## Period and domain width at the first instability of a ferroelectric layer

### The layer and the question

A PbTiO$_3$ layer of thickness $d$ = 5 nm fills $|z|<d/2$ between two thick SrTiO$_3$ layers, which are treated as half-spaces. There is no free charge. The polarisation $P(x,z)$ points along $z$, and its energy density is

$$f=\frac a2P^2+\frac g2\left(\frac{\partial P}{\partial x}\right)^2,\qquad a=\frac{T-T_0}{\varepsilon_0C}.$$

The model uses an assumed gradient coefficient $g$ = 2 × 10⁻¹⁰ J m³/C², an assumed Curie–Weiss temperature $T_0$ = 700 K of the clamped layer and an assumed Curie constant $C$ = 1.5 × 10⁵ K.

With $\mathbf E=-\nabla\varphi$, the displacement inside the layer is

$$D_x=\varepsilon_0\varepsilon_aE_x,\qquad D_z=\varepsilon_0\varepsilon_bE_z+P .$$

The in-plane permittivity $\varepsilon_a$ = 100 is assumed. The background permittivity along $z$ is set to the mean high-frequency value of PbTiO$_3$, $\varepsilon_b$ = 6.25 (compiled value, He 2017). The surrounding SrTiO$_3$ is a linear dielectric with $\varepsilon_s$ = 310 (compiled room-temperature value, Hong 2013), kept constant in the model.

Two lengths have to be kept apart. The **period** $\Lambda$ is the shortest lateral distance after which $P$ repeats. A **domain** is a strip between neighbouring zeros of $P$, and its **width** is $w$. The question is at which temperature the state $P=0$ first becomes unstable on cooling, and with which $\Lambda$ and $w$.

### A wrong attempt

**The following solution is wrong.**

1. The energy density is quadratic in $P$, so the equations are linear. Take $P=p\cos kx\cos qz$.

2. The balance of local, gradient and depolarising fields, with $\varepsilon_bq^2\ll\varepsilon_ak^2$, gives the value of $a$ at which this mode becomes unstable:
$$-a=gk^2+\frac{q^2}{\varepsilon_0\varepsilon_ak^2}.$$

3. Continuity of $\varphi$ and $D_z$ at the surfaces ties $q$ to $k$:
$$\tan\frac{qd}{2}=\frac{\varepsilon_ak}{\varepsilon_sq}.$$

4. The first instability has the smallest $-a$. Minimising step 2 under the condition of step 3 gives $k_c$ = 0.709 nm⁻¹.

5. The wavelength $2\pi/k_c$ is the size of one domain, so $w=2\pi/k_c$ = 8.87 nm.

6. An up domain and a down domain make one period, so $\Lambda=2w=4\pi/k_c$ = 17.7 nm.

The wrong answer is a domain width of 8.87 nm and a period of 17.7 nm.

### The symptom

Integrate the mode over one of the claimed domains:

$$\int_0^{2\pi/k_c}\cos k_cx\,dx=0 .$$

A strip between neighbouring zeros of $P$ has one sign of $P$ at fixed $z$, so this integral cannot vanish over a domain. The claimed domain contains equal amounts of up and down polarisation.

The temperature gives a second symptom. A sinusoid of period $4\pi/k_c$ has wave number $k_c/2$. Putting $k_c/2$ into steps 2 and 3 gives an instability at 169 K, whereas $k_c$ itself becomes unstable at 338 K. The claimed period therefore belongs to a mode that goes unstable at a lower temperature than the one found in step 4.

The length $2\pi/k_c$ and the claimed period $4\pi/k_c$ are compared on the curve of instability temperature against the lateral period $2\pi/k$ of the mode, computed from steps 2 and 3 for $d$ = 5 nm with the material parameters given above. The curve has its maximum at $2\pi/k_c$ = 8.87 nm. At the claimed period of 17.7 nm it lies 170 K lower.

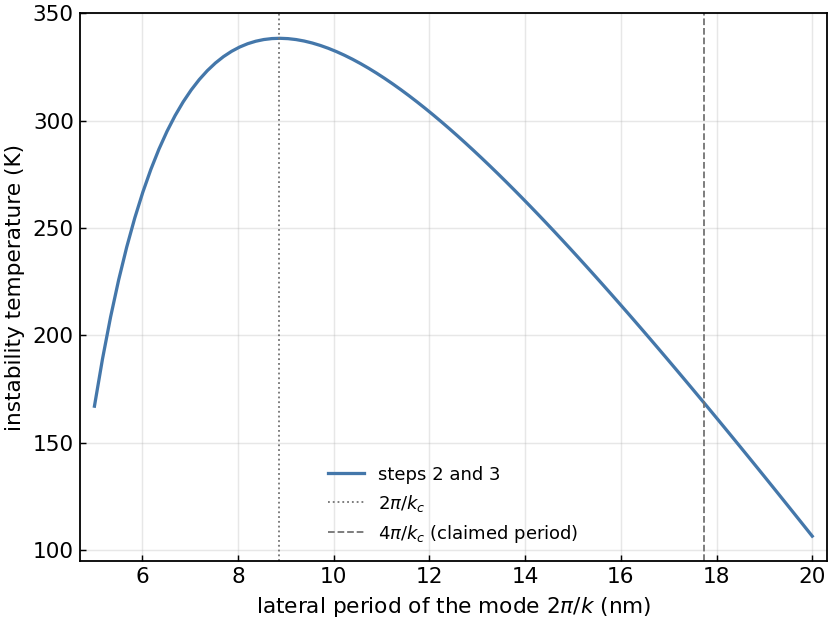

### The faulty line

Step 5 is at fault. The length $2\pi/k_c$ takes $\cos k_cx$ through a full cycle, which holds one up domain and one down domain. Neighbouring zeros of $\cos k_cx$ are $\pi/k_c$ apart. Step 6 uses a correct relation, $\Lambda=2w$, but applies it to a length that is already the period. Steps 1 to 4 stand, as the derivation below shows.

### The mended derivation

**Field inside the layer.** The potential that accompanies the mode is $\varphi=\varphi_0\cos kx\sin qz$. The condition $\nabla\cdot\mathbf D=0$ reads

$$\varepsilon_0(\varepsilon_ak^2+\varepsilon_bq^2)\,\varphi_0=qp .$$

The linear equation of state is $aP-g\,\partial_x^2P=E_z=-\partial_z\varphi$. Inserting the mode gives

$$-a=gk^2+\frac{q^2}{\varepsilon_0(\varepsilon_ak^2+\varepsilon_bq^2)} .$$

For $\varepsilon_bq^2\ll\varepsilon_ak^2$ this is the relation of step 2.

**Surface condition.** Inside the layer,

$$D_z=\frac{\varepsilon_0\varepsilon_ak^2}{q}\,\varphi_0\cos kx\cos qz .$$

Above the layer $\varphi\propto e^{-kz}\cos kx$, so $D_z=\varepsilon_0\varepsilon_sk\varphi$. Continuity of $\varphi$ and $D_z$ at $z=d/2$ gives

$$\frac{\varepsilon_ak}{q}\cos\frac{qd}{2}=\varepsilon_s\sin\frac{qd}{2},$$

which is the condition of step 3. At fixed $k$, $-a$ grows with $q$, so the root with $0<qd<\pi$ comes first. Modes odd in $z$ obey $-\cot(qd/2)=\varepsilon_ak/(\varepsilon_sq)$. This requires $qd>\pi$, so they follow later.

**Closed law for strong in-plane screening.** Let $\varepsilon_ak\gg\varepsilon_sq$. Then $\tan(qd/2)\to\infty$ and $q\to\pi/d$. Define $\ell=\sqrt{\varepsilon_0\varepsilon_ag}$, which is a length. The relation of step 2 becomes

$$-\varepsilon_0\varepsilon_a\,a=(k\ell)^2+\left(\frac{\pi}{kd}\right)^2 .$$

The product of the two terms does not depend on $k$, so their sum is smallest when they are equal:

$$\boxed{k_c^2=\frac{\pi}{d\sqrt{\varepsilon_0\varepsilon_ag}},\qquad a_c=-\frac{2\pi}{d}\sqrt{\frac{g}{\varepsilon_0\varepsilon_a}}}$$

The period and the domain width follow from the zeros of the cosine:

$$\boxed{\Lambda=\frac{2\pi}{k_c}=2\sqrt{\pi d\ell},\qquad w=\frac{\pi}{k_c}=\sqrt{\pi d\ell}}$$

The instability temperature is $T_c=T_0+\varepsilon_0Ca_c$. In terms of the thickness, the premise $\varepsilon_ak_c\gg\varepsilon_sq$ reads $(\varepsilon_a/\varepsilon_s)\sqrt{d/(\pi\ell)}\gg1$.

**Finite permittivity outside.** For the PbTiO$_3$ layer the surface condition is kept in full. Set $u=qd/2$ and $r=\varepsilon_s/\varepsilon_a$. Step 3 then gives $k=(2r/d)\,u\tan u$, which rises steadily with $u$ on $0<u<\pi/2$. The quantity to minimise becomes

$$-\varepsilon_0\varepsilon_a\,a=\left(\frac{2r\ell}{d}\,u\tan u\right)^2+\frac{\cot^2u}{r^2}.$$

Setting its derivative with respect to $u$ to zero yields

$$u\tan^4u\left(u+\tfrac12\sin2u\right)=\left(\frac{d}{2r^2\ell}\right)^2 .$$

The left side rises from zero to infinity on $0<u<\pi/2$, so there is one root. For the layer it is $u$ = 0.691, and the results are:

| Quantity | Value in the model |
|---|---|
| wave number $k_c$ | 0.709 nm⁻¹ |
| coefficient $a_c$ | −2.72 × 10⁸ J m/C² |
| instability temperature $T_c$ | 338 K |
| period $\Lambda=2\pi/k_c$ | 8.87 nm |
| domain width $w=\pi/k_c$ | 4.43 nm |

Here $\varepsilon_ak_c/(\varepsilon_sq)=\tan u$ = 0.827, which is below 1. The premise of the closed law is not met, and the table therefore rests on the full surface condition. The other premise is met: $\varepsilon_bq^2/(\varepsilon_ak_c^2)$ = 0.00951.

**Gradient along the thickness.** Now let the gradient energy be $(g/2)|\nabla P|^2$, with no added surface energy. The electrostatic energy is a non-negative quadratic form in $P$. Hence $-a_c$ is the minimum, over all $P$, of twice the gradient and electrostatic energy divided by $\int P^2$. The added term can only raise this minimum. It raises it by no more than its value in the mode already found,

$$g\,\frac{\int(\partial_zP)^2}{\int P^2}=gq^2\,\frac{1-\sigma}{1+\sigma},\qquad \sigma=\frac{\sin qd}{qd}.$$

For the layer this lowers $T_c$ by at most 3.4 K.

Under the premises of the closed law, $q=\pi/d$ and $\sigma=0$. The bound relative to $|a_c|=2gk_c^2$ is then $\pi\ell/(2d)$. If the minimum moves to $k=\kappa k_c$, the same bound requires

$$\tfrac12(\kappa^2+\kappa^{-2})\le1+\frac{\pi\ell}{2d}.$$

For $d\gg\ell$ this forces $\kappa\to1$, so the boxed results also hold for the full gradient energy.

### The size of the error

| Quantity | Wrong | Mended |
|---|---|---|
| domain width | 8.87 nm | 4.43 nm |
| period | 17.7 nm | 8.87 nm |

Both lengths are too large by a factor of 2. In this layer the domain width is off by 4.43 nm and the period by 8.87 nm. The value of $T_c$ in step 4 is untouched, because the slip comes after the minimisation. If the wrong period is put back into the threshold relation, the temperature comes out too low by 170 K.

Under the premises of the closed law the same comparison can be made without numbers. Halving $k_c$ divides the gradient term by 4 and multiplies the depolarising term by 4, so $-a$ grows by the factor

$$\frac{\tfrac14+4}{2}=\frac{17}{8}.$$

The slip grows further when the closed law is used backwards to find $g$ from a known period. The correct reading $k_c=2\pi/\Lambda$ gives

$$g=\frac{\pi^2}{\varepsilon_0\varepsilon_ad^2k_c^4}=\frac{\Lambda^4}{16\pi^2\varepsilon_0\varepsilon_ad^2}.$$

The wrong reading $k_c=4\pi/\Lambda$ doubles the wave number and returns a gradient coefficient 16 times too small.